\section*{Premises}

I take a silica mask of thickness $d$, exposed from $t=0$ to P$_2$O$_5$ vapour at constant temperature, and ask how the time to convert it to phosphosilicate glass scales. Depth $x$ runs inward from the surface, the glass occupies $0<x<s(t)$, and $C$ is the number of phosphorus atoms per volume. The geometry is planar and the conversion leaves the volume unchanged. The diffusivity $D_g$ in the glass is constant. The vapour holds the surface at $C_s$, and silica turns to glass at the front concentration $C_f$, with $0<C_f<C_s$. The silica ahead contains no phosphorus and admits none by diffusion.

Advancing the front by $\mathrm{d}s$ takes $C_f\,\mathrm{d}s$ atoms per area, which the flux $-D_g\,\partial_xC$ supplies. With $u=(C-C_f)/(C_s-C_f)$ and $s(0)=0$, I have
\begin{equation}
\partial_tu=D_g\,\partial_x^2u,\qquad u(0,t)=1,\qquad u(s,t)=0,
\label{eq:diff}
\end{equation}
\begin{equation}
\dot s=-S D_g\,\partial_xu\big|_{x=s},\qquad S=\frac{C_s-C_f}{C_f}.
\label{eq:front}
\end{equation}
The mask is consumed at the time $t_m$ when $s=d$.

\section*{Dimensional analysis and solution}

The concentrations enter through the single Stefan number $S$. From $t_m$, $d$ and $D_g$ I can form one more group, $\tau=D_gt_m/d^2$, so $\tau$ is a function of $S$. Thus $t_m\propto d^2/D_g$ for all $d$ and $D_g$, with no crossover in either.

Until the mask is consumed the equations contain no fixed length, so I seek a profile depending on $x/\sqrt{D_gt}$. Equation~\eqref{eq:diff} gives
\begin{equation}
s=2L\sqrt{D_gt},\qquad u=1-\frac{\operatorname{erf}\bigl(x/2\sqrt{D_gt}\bigr)}{\operatorname{erf}L}.
\label{eq:profile}
\end{equation}
The front speed is $L\sqrt{D_g/t}$ and the slope at the front is $-e^{-L^2}/(\sqrt{\pi D_gt}\,\operatorname{erf}L)$. Inserting both in Eq.~\eqref{eq:front}, I obtain the Stefan law
\begin{equation}
F(L)\equiv\sqrt{\pi}\,L\,e^{L^2}\operatorname{erf}L=S,\qquad t_m=\frac{d^2}{4L^2D_g},
\label{eq:stefan}
\end{equation}
so $\tau=1/(4L^2)$. Differentiation gives
\begin{equation}
LF'=F+2L^2(1+F).
\label{eq:ode}
\end{equation}
Hence $F$ rises monotonically from zero without bound, and each $S>0$ has one positive root. The same relation fixes the local scaling exponent,
\begin{equation}
n\equiv-\frac{\mathrm{d}\ln\tau}{\mathrm{d}\ln S}=\frac{2S}{S+2L^2(1+S)}.
\label{eq:n}
\end{equation}

\section*{Small Stefan number}

I put $z=2L^2$ and $F=\sum_{j\ge1}a_jz^j$. Equation~\eqref{eq:ode} requires $a_1=1$ and $(2j-1)a_j=a_{j-1}$, so
\begin{equation}
S=z+\frac{z^2}{3}+\frac{z^3}{15}+\dots,\qquad z=S-\frac{S^2}{3}+\frac{7S^3}{45}+\dots
\end{equation}
Since $\tau=1/(2z)$,
\begin{equation}
\tau=\frac{1}{2S}+\frac16-\frac{S}{45}+O(S^2),\qquad n=1-\frac S3+O(S^2).
\label{eq:small}
\end{equation}
I call the first term $\tau_0$ and the sum of the first two $\tau_1$. The linear profile $u=1-x/s$ reproduces $\tau_0$, because Eq.~\eqref{eq:front} then integrates to $s^2=2SD_gt$. The leading correction lengthens the life of the mask by the fraction $S/3$. As $C_s$ approaches $C_f$, $t_m$ diverges as $1/(C_s-C_f)$.

\section*{Large Stefan number}

Here $L$ is large. I write $\operatorname{erf}=1-\operatorname{erfc}$ and use the asymptotic series of $\operatorname{erfc}$:
\begin{equation}
\sqrt{\pi}\,Le^{L^2}=S+\sqrt{\pi}\,Le^{L^2}\operatorname{erfc}L=S+1-\frac{1}{2L^2}+O(L^{-4}).
\label{eq:erfc}
\end{equation}
Keeping $S+1=C_s/C_f$ on the right and squaring gives $ze^z=2(1+S)^2/\pi$. With $W$ the principal branch of the Lambert function, the resulting estimate is
\begin{equation}
\tau_W=\frac{1}{2W\bigl(2(1+S)^2/\pi\bigr)}.
\end{equation}
The inequality $\sqrt{\pi}\,Le^{L^2}\operatorname{erfc}L<1$ shows that this step overestimates $L$, so $\tau_W<\tau$ for every $S$.

To display the scaling I set $\Lambda=\ln[(1+S)/\sqrt{\pi}]$. The logarithm of Eq.~\eqref{eq:erfc} is $L^2+\tfrac12\ln L^2=\Lambda$, up to a term of order $1/(SL^2)$. Iterating from $L^2=\Lambda$, I find
\begin{equation}
L^2=\Lambda-\frac12\ln\Lambda+\frac{\ln\Lambda}{4\Lambda}+\dots,\qquad
\tau=\frac{1}{4\Lambda}\left(1+\frac{\ln\Lambda}{2\Lambda}+\dots\right).
\end{equation}
Equation~\eqref{eq:n} gives $n\sim1/\Lambda$. The mask life therefore falls as the inverse logarithm of $C_s/C_f$, and it tends to zero as $C_f\to0$ at fixed $C_s$.

\section*{Crossover in the Stefan number}

The surface flux is $D_g(C_s-C_f)/(\sqrt{\pi D_gt}\,\operatorname{erf}L)$. Integrating it over time and using Eq.~\eqref{eq:stefan}, I get the uptake per area,
\begin{equation}
Q=\frac{2(C_s-C_f)}{\operatorname{erf}L}\sqrt{\frac{D_gt}{\pi}}=C_f\,s\,e^{L^2}.
\end{equation}
Of this, $C_fs$ converts the silica and $C_fs(e^{L^2}-1)$ is stored in the glass above the level $C_f$. Conversion dominates at small $S$ and storage at large $S$. I define the crossover by their equality, $L^2=\ln2$:
\begin{equation}
S_\times=2\sqrt{\pi\ln2}\,\operatorname{erf}\sqrt{\ln2}=2.25.
\end{equation}
There the exponent is $n=0.666$, while $\tau_1$ is high by $7.9$\% and $\tau_W$ is low by $7.5$\%. The table compares the limiting forms with the root of Eq.~\eqref{eq:stefan} on both sides.

The crossover from conversion to storage also marks roughly where $\tau_W$ replaces $\tau_1$ as the better estimate, as I show by plotting $\tau$ and its limiting forms against $S$, their only parameter. Well below $S_\times=2.25$ the mask life follows $\tau_0=1/(2S)$, and $\tau_1$ stays close to it up to the crossover. Beyond it $\tau_1$ levels off toward $1/6$ and $\tau_0$ falls far too fast, while $\tau$ joins the slow, logarithmic decline of $\tau_W$.

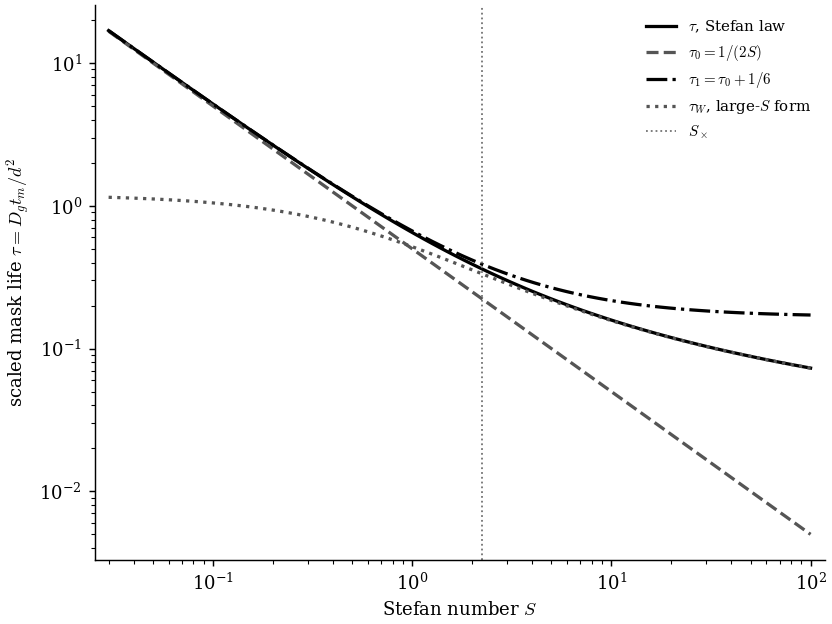

\begin{center}
\begin{tabular}{cccccc}
$S$ & $L$ & $\tau$ & $\tau_0$ & $\tau_1$ & $\tau_W$\\
\hline
$0.1$ & $0.2200$ & $5.165$ & $5.000$ & $5.167$ & $1.047$\\
$1$ & $0.6201$ & $0.6502$ & $0.5000$ & $0.6667$ & $0.5167$\\
$10$ & $1.257$ & $0.1582$ & $0.05000$ & $0.2167$ & $0.1570$\\
$100$ & $1.851$ & $0.07297$ & $0.005000$ & $0.1717$ & $0.07295$
\end{tabular}
\end{center}

\section*{Thin and thick masks with a finite supply}

To find the thickness at which the supply from the vapour takes control, I relax one premise. The entering flux is now $k[C_s-C(0,t)]$, with a constant transfer coefficient $k$ and with $C_s$ the concentration in equilibrium with the vapour. This introduces a length $\ell=D_g/k$ and a group $\beta=\ell/d$. The surface condition becomes $u-\ell\,\partial_xu=1$.

For the moment $M=\int_0^s(x+\ell)u\,\mathrm{d}x$, integration by parts gives $\dot M=D_g[1+(s+\ell)\,\partial_xu|_{x=s}]$. I eliminate the slope with Eq.~\eqref{eq:front} and integrate in time:
\begin{equation}
D_gt=\frac{s^2+2\ell s}{2S}+M.
\label{eq:moment}
\end{equation}
At $\ell=0$ the profile~\eqref{eq:profile} is convex and lies below its chord $1-x/s$, so $M<s^2/6$. For the fixed surface concentration I therefore have $\tau_W<\tau<\tau_1$ at every $S$.

For any $\ell$ and small $S$, the front speed and $\partial_tu$ are of order $S$, so $u=(s-x)/(s+\ell)+O(S)$. Evaluating $M$ with this profile and setting $s=d$ in Eq.~\eqref{eq:moment} gives
\begin{equation}
\tau=\frac{1+2\beta}{2S}+\frac{1+3\beta}{6(1+\beta)}+O(S).
\label{eq:beta}
\end{equation}
To this order in $S$ the two regimes are
\begin{equation}
t_m=\frac{\tau_1d^2}{D_g}\left[1+2\beta+O(\beta^2)\right],\qquad \beta\ll1,
\end{equation}
\begin{equation}
t_m=\frac{d}{kS}\left[1+\frac{1+S}{2\beta}+O(\beta^{-2})\right],\qquad \beta\gg1.
\end{equation}
A thick mask follows the quadratic law. A thin one lasts a time linear in $d$ whose leading term is independent of $D_g$. The first term of Eq.~\eqref{eq:beta} has the thickness exponent $\partial\ln t_m/\partial\ln d=(2+2\beta)/(1+2\beta)$. It passes through $3/2$ at $d=2\ell$, which I take as the crossover; at fixed thickness the same point is $D_g=kd/2$.

\section*{Numbers}

I take $d=500$~nm at $1100\,^\circ$C. For the glass I assume the model parameters $D_g=2 \times 10^{-13}$~cm$^2$/s, $C_s=3 \times 10^{21}$~cm$^{-3}$ and $C_f=2 \times 10^{21}$~cm$^{-3}$; all results below belong to this model.

With the surface held at $C_s$, $S=0.500$ lies below $S_\times$, and Eq.~\eqref{eq:stefan} gives $L=0.465$ and $\tau=1.16$. The mask is consumed at
\begin{equation}
t_m=1.45 \times 10^{4}\ \mathrm{s}=4.02\ \mathrm{h},
\end{equation}
having taken up $Q=1.24 \times 10^{17}$~cm$^{-2}$. The estimate $\tau_0$ falls short by $14$\%, and $\tau_1$ is high by $0.81$\%. An exposure of $3600$~s converts $249$~nm, which is the least thickness that masks for that time.

The exponent is $n=0.871$. Since $\partial S/\partial\ln C_s=1+S$, the sensitivity to the source is $\partial\ln t_m/\partial\ln C_s=-n(1+S)/S=-2.61$, and the sensitivity to $C_f$ is equal and opposite.

For the absolute temperature $T$ I assume $D_g\propto e^{-E/k_BT}$, with Boltzmann's constant $k_B$, an assumed $E=1.5$~eV and constant $S$. Then $t_m$ halves at the temperature $T'$ given by $1/T'=1/T-(k_B/E)\ln2$, a rise of $79$~K.

An assumed transfer coefficient $k=10^{-7}$~cm/s gives $\ell=20$~nm and $\beta=0.040$. The mask is thicker than the crossover value $2\ell=40$~nm, so diffusion through the glass controls its life. Equation~\eqref{eq:beta} gives $t_m=4.37$~h, which is $8.0$\% above its value at $\beta=0$.